# Apparent indium content of InAlN that contains gallium

An InAlN cladding layer on GaN has its composition read from its lattice constant. The reading assumes that the metal sites hold indium and aluminium and nothing else. If gallium has entered the layer, one lattice constant has to account for two unknown fractions. Two questions follow: which compositions match GaN, and how far is the indium reading off?

Cover the text below each **Predict** prompt, write down your answer, and then read on.

## Premises and notation

Let $x$, $y$ and $z$ be the fractions of metal sites occupied by In, Ga and Al. The alloy is In$_x$Ga$_y$Al$_z$N.

1. **Site balance.** The alloy is a single wurtzite phase, and each metal site holds one In, Ga or Al atom. Hence $x+y+z=1$, with no fraction negative.
2. **Vegard's law.** The stress-free in-plane lattice constant $a$ is the composition-weighted mean of the binary constants:
$$a = x\,a_{\rm I} + y\,a_{\rm G} + z\,a_{\rm A}.$$
The subscripts I, G and A denote InN, GaN and AlN.
3. **Order of the binaries.** $a_{\rm A}<a_{\rm G}<a_{\rm I}$.
4. **Relaxed state.** The constants of the layer and of the binaries are stress-free values at one common temperature.

Premise 4 excludes one kind of reading. A layer clamped coherently to GaN has the in-plane constant of GaN by the definition of coherence, whatever its composition. That clamped value carries no information about $x$ and $y$, and it is not the $a$ used here.

"Matched to GaN" means $a=a_{\rm G}$.

## Step 1: Remove the dependent fraction

**Predict.** Vegard's law contains three fractions. How many are independent, and what does $a$ look like in terms of them?

The site balance fixes one fraction, so two are independent. Insert $z=1-x-y$:

$$a = x\,a_{\rm I} + y\,a_{\rm G} + (1-x-y)\,a_{\rm A}.$$

Collect the terms in $x$ and in $y$:

$$a = a_{\rm A} + x\,(a_{\rm I}-a_{\rm A}) + y\,(a_{\rm G}-a_{\rm A}).$$

Each bracket has a direct meaning. Replacing aluminium by indium on a fraction $x$ of the sites raises $a$ by $x(a_{\rm I}-a_{\rm A})$. Replacing aluminium by gallium on a fraction $y$ raises it by $y(a_{\rm G}-a_{\rm A})$. By premise 3 both changes are positive.

## Step 2: Find the matched ternary

Start with gallium-free material, $y=0$, and require $a=a_{\rm G}$. Call the resulting indium content $x_0$:

$$a_{\rm G} = a_{\rm A} + x_0\,(a_{\rm I}-a_{\rm A}).$$

**Predict.** Solve for $x_0$. Between which two numbers must it lie?

Since $a_{\rm I}-a_{\rm A}$ is not zero, division gives

$$x_0 = \frac{a_{\rm G}-a_{\rm A}}{a_{\rm I}-a_{\rm A}}.$$

Premise 3 makes the numerator positive and smaller than the denominator, so $0<x_0<1$.

The same definition can be read backwards, as $a_{\rm G}-a_{\rm A}=x_0(a_{\rm I}-a_{\rm A})$. Put this into the last equation of Step 1:

$$\boxed{\,a = a_{\rm A} + (a_{\rm I}-a_{\rm A})\,(x + x_0\,y)\,}$$

The lattice constant depends on composition through the single combination $x+x_0y$. One gallium atom in place of aluminium expands the lattice as much as $x_0$ indium atoms would.

## Step 3: Draw the matched line

**Predict.** Suppose a matched ternary layer takes up gallium in place of aluminium, with $x$ unchanged. Must $x$ then rise or fall to restore the match?

The gallium has raised $a$, so $x$ must fall. To find by how much, set $a=a_{\rm G}$ in the boxed equation and write its left side as $a_{\rm A}+(a_{\rm I}-a_{\rm A})x_0$:

$$a_{\rm A}+(a_{\rm I}-a_{\rm A})\,x_0 = a_{\rm A}+(a_{\rm I}-a_{\rm A})(x+x_0y).$$

Subtract $a_{\rm A}$ and divide by $a_{\rm I}-a_{\rm A}$. This leaves $x_0=x+x_0y$, or

$$\boxed{\,x = x_0\,(1-y)\,}$$

In the plane of $y$ and $x$ this is a straight line. It runs from matched InAlN at $(y,x)=(0,x_0)$ to GaN at $(1,0)$.

**Predict.** What happens to the aluminium fraction along this line? Look for a ratio that stays constant.

From the site balance,

$$z = 1-y-x_0(1-y) = (1-x_0)(1-y).$$

For $y<1$, division gives

$$\frac{x}{z}=\frac{x_0}{1-x_0}.$$

The indium-to-aluminium ratio is therefore the same at every point of the line with $y<1$. A matched quaternary has the composition of a mixture of GaN and matched InAlN. Both constituents have the lattice constant $a_{\rm G}$, and so does their weighted mean.

## Step 4: Read the layer as if it were gallium-free

Now let the layer have true fractions $x$ and $y$, and let its relaxed constant $a$ be measured. An analyst who assumes InAlN sets $y=0$ in the formula, although not in the crystal. The apparent indium content $x_{\rm app}$ is then defined by

$$a = a_{\rm A} + (a_{\rm I}-a_{\rm A})\,x_{\rm app},
\qquad
x_{\rm app}=\frac{a-a_{\rm A}}{a_{\rm I}-a_{\rm A}}.$$

**Predict.** The boxed equation of Step 2 describes the same $a$. What do you get by equating the two expressions?

The terms $a_{\rm A}$ cancel, and so does the common factor $a_{\rm I}-a_{\rm A}$:

$$\boxed{\,x_{\rm app} = x + x_0\,y, \qquad x_{\rm app}-x = x_0\,y\,}$$

Both $x_0$ and $y$ are positive when gallium is present, so the reading overstates the indium content. The error does not depend on $x$. It is proportional to the gallium fraction, and its slope is the matched ternary content.

**Predict.** The apparent indium excess is $x_0y$, which is less than $y$. Where has the rest of the gallium gone in the analyst's balance?

The analyst assigns the remaining sites to aluminium:

$$z_{\rm app}=1-x_{\rm app}=(1-x-y)+y-x_0y = z+(1-x_0)\,y.$$

| Metal | True fraction | Fraction in the gallium-free reading |
|---|---|---|
| In | $x$ | $x+x_0y$ |
| Ga | $y$ | $0$ |
| Al | $z$ | $z+(1-x_0)y$ |

Both columns of fractions add to one. Each gallium atom is booked as $x_0$ of an indium atom and $1-x_0$ of an aluminium atom, which is the mixture whose lattice constant equals that of GaN.

## Step 5: Separate the composition error from the misfit

Define the relaxed misfit to GaN as

$$f=\frac{a-a_{\rm G}}{a_{\rm G}},$$

so that $f>0$ means the layer's relaxed constant is larger than that of GaN.

**Predict.** The apparent content is wrong when $y>0$. Is a misfit calculated from it wrong as well?

Subtract $a_{\rm G}=a_{\rm A}+(a_{\rm I}-a_{\rm A})x_0$ from the definition of $x_{\rm app}$ and divide by $a_{\rm G}$:

$$f=\frac{a_{\rm I}-a_{\rm A}}{a_{\rm G}}\,(x_{\rm app}-x_0).$$

The gallium fraction does not appear. The misfit is correct, because $x_{\rm app}$ is the measured lattice constant on another scale. In particular, $x_{\rm app}=x_0$ means a match for any gallium fraction.

The true indium content behaves differently. Insert $x_{\rm app}=x+x_0y$:

$$f=\frac{a_{\rm I}-a_{\rm A}}{a_{\rm G}}\,\bigl[x-x_0(1-y)\bigr].$$

The true $x$ has to be compared with $x_0(1-y)$. Comparing it with $x_0$ gives the wrong sign of the misfit whenever

$$x_0(1-y)<x<x_0.$$

In this interval the layer holds less indium than the matched ternary, and yet its relaxed lattice constant is larger than that of GaN.

## Step 6: Check which indium fraction is meant

A chemical analysis may report indium relative to indium plus aluminium. For $y<1$ define

$$r=\frac{x}{x+z}=\frac{x}{1-y}.$$

**Predict.** Does the lattice reading also overstate $r$?

Substitute $x=(1-y)r$ into $x_{\rm app}=x+x_0y$:

$$x_{\rm app}=(1-y)\,r+y\,x_0,
\qquad
x_{\rm app}-r = y\,(x_0-r).$$

The reading is a weighted mean of $r$ and $x_0$. With gallium present there are three cases:

- For $r<x_0$ the reading overstates $r$.
- For $r=x_0$ it equals $r$. This is the matched line of Step 3.
- For $r>x_0$ it understates $r$.

The overstatement $x_0y$ therefore refers to $x$, the indium fraction of all metal sites. A comparison between diffraction and chemical analysis has to state which fraction is used.

## Step 7: Bound the indium content when gallium is unknown

Suppose that $a$ is known and $y$ is not. The true fractions are then

$$x=x_{\rm app}-x_0y,\qquad z=1-x_{\rm app}-(1-x_0)\,y.$$

**Predict.** Which physical requirement stops $y$ from growing without limit?

Neither fraction may be negative. This gives two upper limits:

$$y\le\frac{x_{\rm app}}{x_0},\qquad y\le\frac{1-x_{\rm app}}{1-x_0}.$$

Take a layer with $x_0<x_{\rm app}<1$. The first limit is then above one and the second below one, so the second applies. At that limit the aluminium has vanished, and $x=1-y=(x_{\rm app}-x_0)/(1-x_0)$. The lattice constant alone therefore confines the indium content to

$$\frac{x_{\rm app}-x_0}{1-x_0}\le x\le x_{\rm app}.$$

A separate bound on gallium, $y\le y_{\max}$, with $y_{\max}$ below both limits, narrows the interval to

$$x_{\rm app}-x_0\,y_{\max}\le x\le x_{\rm app}.$$

Its width is $x_0y_{\max}$, the largest overstatement that the gallium bound permits.

## Step 8: Use the other lattice constant

The coefficient $x_0$ was built from in-plane constants. Add the premise that the relaxed axial constant $c$ also follows Vegard's law, with $c_{\rm I}\neq c_{\rm A}$.

**Predict.** If the gallium-free reading is made from $c$, is the error still $x_0y$?

Steps 1 to 4 can be repeated with $c$ in place of $a$. The apparent content from $c$ is

$$x_c = x + w\,y,\qquad w=\frac{c_{\rm G}-c_{\rm A}}{c_{\rm I}-c_{\rm A}}.$$

The error is $wy$. It equals $x_0y$ for $y>0$ if and only if $w=x_0$.

If $w\ne x_0$, the two readings together determine both fractions. Write $x_a$ for the reading from $a$, so that $x_a=x+x_0y$. Subtracting the readings eliminates $x$:

$$x_c-x_a=(w-x_0)\,y
\quad\Longrightarrow\quad
y=\frac{x_c-x_a}{w-x_0}.$$

Back-substitution gives

$$x=x_a-x_0y=\frac{w\,x_a-x_0\,x_c}{w-x_0}.$$

A shift $\delta$ in $x_c$ at fixed $x_a$ moves the inferred gallium fraction by $\delta/(w-x_0)$. The closer $w$ lies to $x_0$, the more strongly a reading error is amplified.

## Step 9: A thick cladding layer in numbers

Consider a model laser diode with a thick, stress-free InAlN cladding on GaN. The model uses the assumed in-plane constants $a_{\rm A}=$ 3.11 Å, $a_{\rm G}=$ 3.19 Å and $a_{\rm I}=$ 3.54 Å. The exercise gives a relaxed layer constant $a=$ 3.195 Å and, from a separate chemical analysis, a gallium fraction $y=$ 0.10. All results below belong to this model.

**Predict.** Before calculating, decide whether the layer is larger or smaller than GaN in its relaxed state. Then guess whether its true indium content lies above or below $x_0$.

The matched ternary content is

$$x_0=\frac{a_{\rm G}-a_{\rm A}}{a_{\rm I}-a_{\rm A}}=0.186.$$

The gallium-free reading of the layer is

$$x_{\rm app}=\frac{a-a_{\rm A}}{a_{\rm I}-a_{\rm A}}=0.198.$$

The overstatement and the true indium content follow from Step 4:

$$x_0y=0.0186,\qquad x=x_{\rm app}-x_0y=0.179.$$

The site balance gives the aluminium fraction $z=$ 0.721. At this gallium fraction the matched line requires

$$x_0(1-y)=0.167.$$

The true indium content lies above this value and below $x_0$. The layer is thus in the interval of Step 5 where a comparison with $x_0$ gives the wrong sign. Its misfit is

$$f=\frac{a-a_{\rm G}}{a_{\rm G}}=0.157\ \%.$$

**Predict.** The gallium is now eliminated and its sites are filled with aluminium, while $x$ stays at its true value. Does the misfit shrink towards zero, or does it change sign?

With $y=0$ the misfit formula of Step 5 gives

$$f'=\frac{a_{\rm I}-a_{\rm A}}{a_{\rm G}}\,(x-x_0)=−0.0940\ \%.$$

The sign changes: the gallium-free layer has a smaller relaxed constant than GaN. To match GaN without gallium, the indium content must rise from 0.179 to 0.186. To match it with the gallium left in place, the indium content must fall from 0.179 to 0.167, with aluminium taking the vacated sites.

The line of compositions that share the measured constant $a=$ 3.195 Å runs parallel to the matched line and above it, when the indium fraction $x$ is plotted against the gallium fraction $y$ with the binary constants of the model held fixed. It drops below the level $x_0$ at $y=$ 0.0625. At the layer's gallium fraction, $y=$ 0.10, it therefore lies between the matched line and $x_0$, where a comparison with $x_0$ gives the wrong sign of the misfit.

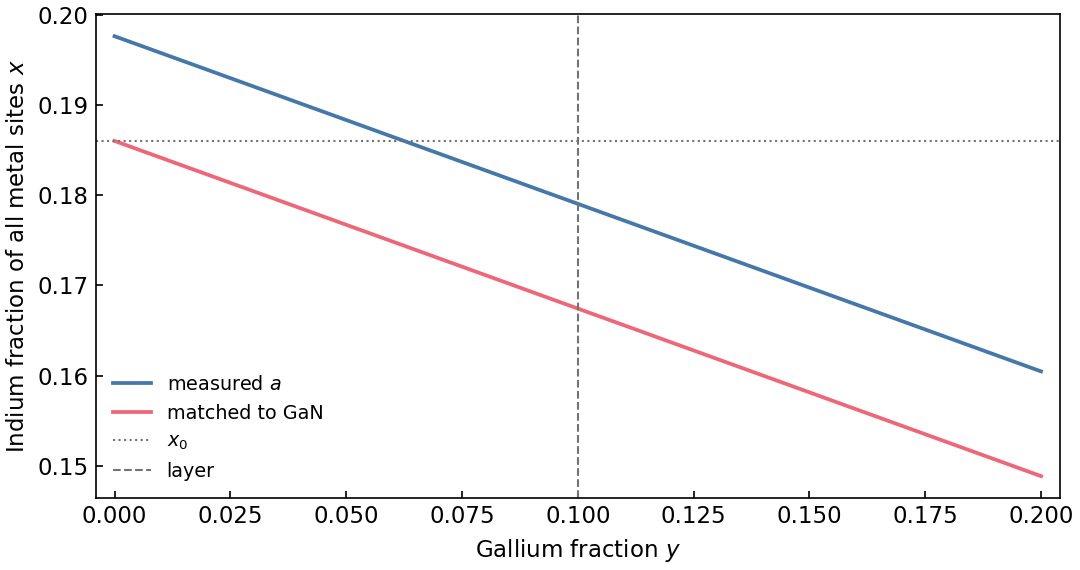

